THE IONISATION PRESHEATH, BUILT FROM ONE AND TWO ZONES
A self-study guide

1. The plasma and the conventions

A hydrogen plasma fills the space between two parallel plates of a processing chamber, 10 cm apart, at a gas pressure of 0.1 Pa. The distance x is measured from the midplane, and the flow is steady, planar and symmetric about x = 0. The sheaths at the plates are taken as infinitely thin, so the plasma half-width is L = 5.00 cm, half the plate spacing.

The model rests on these premises:

- There is one kind of ion, H₂⁺, with mass m = 2.016 amu and charge +e.
- Ions are born at rest and make no collisions.
- The ion pressure is dropped, so the ions carry the momentum flux m n u², where u is their drift speed.
- The plasma is quasineutral: ions and electrons share one density n(x), with n = n₀ at the midplane.
- The electrons are isothermal and obey the Boltzmann relation n = n₀ exp(eφ/T). The potential φ is zero at the midplane, and T is the electron temperature in energy units, the quantity also written kTe. The value used below is an assumed T = 3 eV.

The Bohm speed is u_B = √(T/m), which is 1.20 × 10⁴ m/s here. Four dimensionless quantities carry the work:

N = n/n₀ (density)
M = u/u_B (Mach number)
G = nu/(n₀u_B) = NM (ion flux)
X = νx/u_B (distance)

Here ν is the ionisation frequency per electron, the same everywhere. In the full problem the ion source per volume is νn.

Three things are wanted: the density at the plasma edge, the potential drop from midplane to edge, and the value of νL/u_B. The plan is to replace the source νn by a few zones of uniform source, solve those in closed form, and then refine them.

2. Momentum comes first

STOP AND PREDICT. New ions appear all along the flow. Does the relation between density and speed depend on where they appear?

Write the momentum balance. An ion born at rest brings no momentum with it, so the electric force alone changes the momentum flux:

d(m n u²)/dx = −e n dφ/dx.

The Boltzmann relation gives e n dφ/dx = T dn/dx. Therefore

d(m n u² + T n)/dx = 0.

At the midplane u = 0 and n = n₀, so m n u² + T n = T n₀ at each x. Dividing by T n₀ gives

N(1 + M²) = 1, or n/n₀ = 1/(1 + M²).

The source has dropped out. The answer to the question is no: any distribution of ions born at rest gives this same relation. This is what allows a model with a crude source to give the density law without error.

3. The flux has a ceiling

The flux follows at once:

G = NM = M/(1 + M²).

STOP AND PREDICT. The ions speed up towards the plate while the density falls. Can the flux grow without limit?

Differentiate:

dG/dM = (1 − M²)/(1 + M²)².

The slope is positive for M < 1, zero at M = 1 and negative for M > 1. The flux has its maximum G = 1/2 at M = 1. Ionisation makes the flux grow with x, so a quasineutral flow that starts from rest climbs to this maximum and cannot be continued beyond it.

The same fact can be read from an equation for the density. Since M = G/N, the momentum relation becomes

N² − N + G² = 0,

and the root that starts at N = 1 for G = 0 is

N = [1 + √(1 − 4G²)]/2.

For G < 1/2 there are two real densities, one subsonic and one supersonic. They merge at G = 1/2, and no real density is left for a larger flux.

STOP AND PREDICT. At which Mach number must the plasma end?

The Bohm criterion applies to a collisionless, source-free sheath with cold ions and Boltzmann electrons. It demands u ≥ u_B at the sheath edge. The flow from the midplane supplies u ≤ u_B. Both conditions hold together at M = 1, which fixes the edge:

n_s = n₀/2.

The Boltzmann relation turns this into a potential drop:

φ(0) − φ(L) = (T/e) ln 2 = 2.08 V for the assumed temperature.

These two results used the momentum balance and the edge condition. The width needs the source as well.

4. The smallest model: one zone

Let the whole half-gap be one zone in which ions are made at the uniform rate νn₀, set by the midplane density. The continuity equation d(nu)/dx = νn₀ becomes

dG/dX = 1, so G = X.

The density is then known in closed form at each point:

N = [1 + √(1 − 4X²)]/2, M = X/N.

STOP AND PREDICT. At what X does this plasma end, and with what density?

The flux reaches its ceiling at X = 1/2. There N = 1/2 and M = 1. The one-zone model therefore has the edge density n₀/2 and the drop (T/e) ln 2 of Section 3, and its width condition is

νL/u_B = 1/2 (one zone).

Now look at how the density falls. Halfway to the edge, at X = 1/4, it is

N = (2 + √3)/4 = 0.933.

The inner half of the zone has used up 0.0670 of the midplane density, and the outer half uses up 0.433. The slope

dN/dX = −2X/√(1 − 4X²)

grows without bound as X approaches 1/2. By the Boltzmann relation the electric field does the same. The singularity at M = 1 is thus already present in a model with a uniform source.

5. Two zones: the source begins to follow the density

In the full problem the ionisation rate falls with the density. One zone cannot show this; two zones can.

Place the zone boundary where the flux is half its final value, G = 1/4. In each zone the source is uniform and equals ν times the density at the inner face of that zone.

Inner zone. The source is νn₀, so dG/dX = 1. The flux rises from 0 to 1/4 over a width

ΔX = 1/4.

At the boundary the density is N = (2 + √3)/4, from the root in Section 3, and the Mach number is M = G/N = 1/(2 + √3) = 2 − √3 = 0.268.

STOP AND PREDICT. The outer zone must add the same flux, 1/4. Will it be wider or narrower than the inner one?

Outer zone. The source is weaker, since it is set by N = (2 + √3)/4 in place of 1. More length is needed:

ΔX = (1/4)/[(2 + √3)/4] = 1/(2 + √3) = 2 − √3.

The outer zone is wider, 0.268 against 1/4. The total is

νL/u_B = 1/4 + 2 − √3 = 0.518 (two zones).

The edge again has G = 1/2, hence N = 1/2 and M = 1. Refining the source has changed the width and left the edge density and the potential drop as they were.

6. Z zones and a bracket for the width

Divide the flux range from 0 to 1/2 into Z equal steps of 1/(2Z). The inner face of zone j, with j = 0, 1, ..., Z − 1, has G = j/(2Z) and

N_j = [1 + √(1 − (j/Z)²)]/2.

The zone has the width (1/(2Z))/N_j, so the whole half-gap measures

X_Z = (1/Z) Σ 1/[1 + √(1 − (j/Z)²)], summed over j = 0 to Z − 1.

Put Z = 1 and Z = 2 into this sum, and the results 1/2 and 1/4 + 2 − √3 return.

STOP AND PREDICT. Is X_Z larger or smaller than the width for the true source νn?

Within a zone the true density falls from its inner value to its outer value. Using the inner value overestimates the source, so the model needs too little length. Using the outer value would underestimate the source and need too much. The outer-value sum differs from X_Z by losing the term for j = 0, which is 1/(2Z), and gaining the term for j = Z, which is 1/Z. Hence

X_Z < νL/u_B < X_Z + 1/(2Z).

The two bounds close on one another as Z grows. The values are:

Z = 1: between 0.500 and 1.00
Z = 2: between 0.518 and 0.768
Z = 4: between 0.536 and 0.661
Z = 8: between 0.550 and 0.613

7. The general statement

With infinitely many zones the source follows the density at each point, and continuity reads

dG/dX = N.

The width is the limit of the sum:

νL/u_B = ∫ dG/N = ∫ 2 dG/[1 + √(1 − 4G²)], from G = 0 to G = 1/2.

STOP AND PREDICT. Which substitution removes the square root?

Set G = (sin θ)/2, with θ from 0 to π/2. Then 2 dG = cos θ dθ and

νL/u_B = ∫ cos θ/(1 + cos θ) dθ = ∫ [1 − 1/(1 + cos θ)] dθ.

An antiderivative is θ − tan(θ/2). Its value at the upper limit is π/2 − 1 and at the lower limit 0. Therefore

νL/u_B = π/2 − 1 = 0.571.

The angle has a direct meaning. From N = (1 + cos θ)/2 and G = (sin θ)/2 it follows that M = G/N = tan(θ/2). Stopping the integral at an intermediate θ gives the profile in implicit form:

νx/u_B = 2 arctan M − M.

As a check, differentiate it with respect to M:

dX/dM = 2/(1 + M²) − 1 = (1 − M²)/(1 + M²).

This vanishes at M = 1, so dM/dX is infinite there, which is the singularity found in Section 4.

8. Small model against general result

Edge density. One zone, two zones and the continuous source all give n₀/2.

Potential drop. All three give (T/e) ln 2.

Width. The one-zone value of νL/u_B lies 12.4 % below π/2 − 1, and the two-zone value 9.26 % below it.

Position of the plane where half the final flux has been collected. There G = (sin θ)/2 = 1/4, so θ = π/6 and M = tan(θ/2) = 2 − √3, and the general profile puts it at X = θ − M = π/6 − 2 + √3. With the half-gap fixed at 5.00 cm, this plane lies 2.24 cm from the midplane. The two-zone model puts it at 2.41 cm, and the one-zone model at L/2 = 2.50 cm.

Approach to the edge. The flux relation gives

1/2 − G = (1 − M)²/[2(1 + M²)],

which tends to (1 − M)²/4 near M = 1. In the last zone the flux grows at the rate N_(Z−1) per unit X, so the remaining distance to the edge tends to (1 − M)²/(4N_(Z−1)). The coefficient is 1/4 for one zone and 2 − √3 for two. In the continuous case the source at the edge has N = 1/2, and the coefficient is 1/2. In each case 1 − M shrinks as the square root of the remaining distance.

The distance from the midplane, νx/u_B, is plotted against the Mach number M for one zone, two zones and the continuous source. All three curves level off at M = 1, where their heights are the widths νL/u_B = 0.500, 0.518 and 0.571. The one-zone and two-zone curves coincide up to the zone boundary at M = 0.268 and separate beyond it.

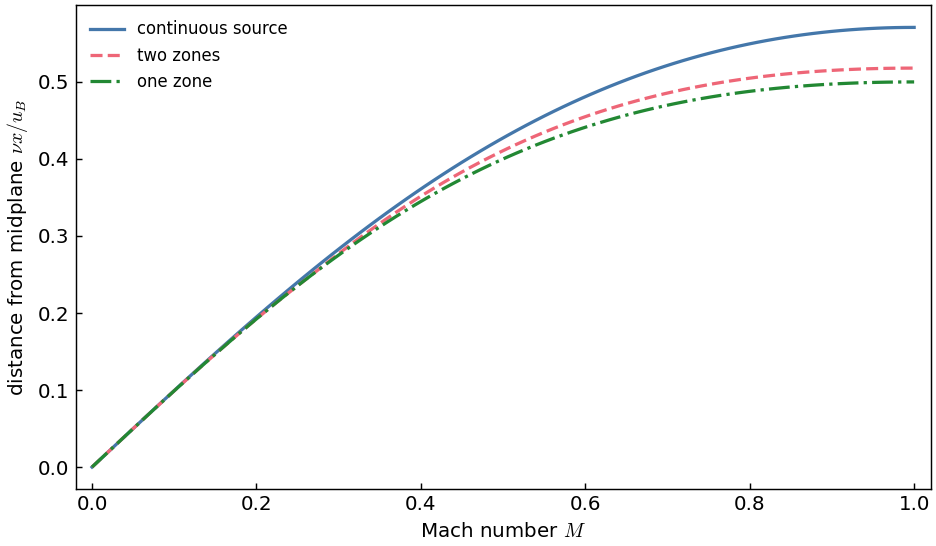

9. What the width condition fixes

STOP AND PREDICT. Suppose n₀ is doubled. Must ν change to keep the plasma steady?

No. The density n₀ cancelled from the equations for N, M and G. The condition νL/u_B = π/2 − 1 fixes the ionisation frequency and leaves n₀ free. Solved for ν, it reads

ν = (π/2 − 1) u_B/L = 1.37 × 10⁵ s⁻¹.

With the same L and T, one zone would require 1.20 × 10⁵ s⁻¹ and two zones 1.24 × 10⁵ s⁻¹.

The pressure enters through ν. Take the gas as ideal, uniform and at 300 K. Its molecular density is

n_g = p/(k_B T_g) = 2.41 × 10¹⁹ m⁻³.

If electrons ionise these molecules with a rate coefficient K_iz, then ν = n_g K_iz. The steady model plasma therefore needs

K_iz = (π/2 − 1) u_B/(n_g L) = 5.67 × 10⁻¹⁵ m³/s.

This value belongs to the assumed electron temperature. If K_iz is known as a function of T, the same equation becomes a condition for T.

A particle balance gives one more number. Each half of the plasma loses n₀u_B/2 ions per unit area and time at its edge and makes νL times the mean density. Equating the two gives

mean density/n₀ = 1/(π − 2) = 0.876.

Try these before reading the answers

Problem A. The pressure is doubled, while the plate spacing, T and T_g stay fixed. What happens to ν and to the required K_iz?

Problem B. At what distance from the midplane has half of the potential drop occurred?

Problem C. An external source makes ions at rest at a uniform rate S per volume, whatever the plasma density, and there is no other ionisation. What does the edge condition fix now? Use an assumed S = 10²⁰ m⁻³ s⁻¹.

Answer A. The value of ν depends on u_B and L, so it stays the same. The gas density doubles, so the required K_iz is halved.

Answer B. Half the drop means N = 1/√2, so M² = √2 − 1 and M = 0.644. Inserting this M in the profile and dividing by π/2 − 1 gives x/L = 0.876, or x = 4.38 cm.

Answer C. This is the one-zone model with S in place of νn₀. The edge condition G = 1/2 becomes SL/(n₀u_B) = 1/2, so

n₀ = 2SL/u_B = 8.35 × 10¹⁴ m⁻³.

The source no longer scales with the density, and the edge condition now fixes n₀. The edge density is still n₀/2 and the potential drop is still (T/e) ln 2, because both follow from the momentum balance and the condition M = 1.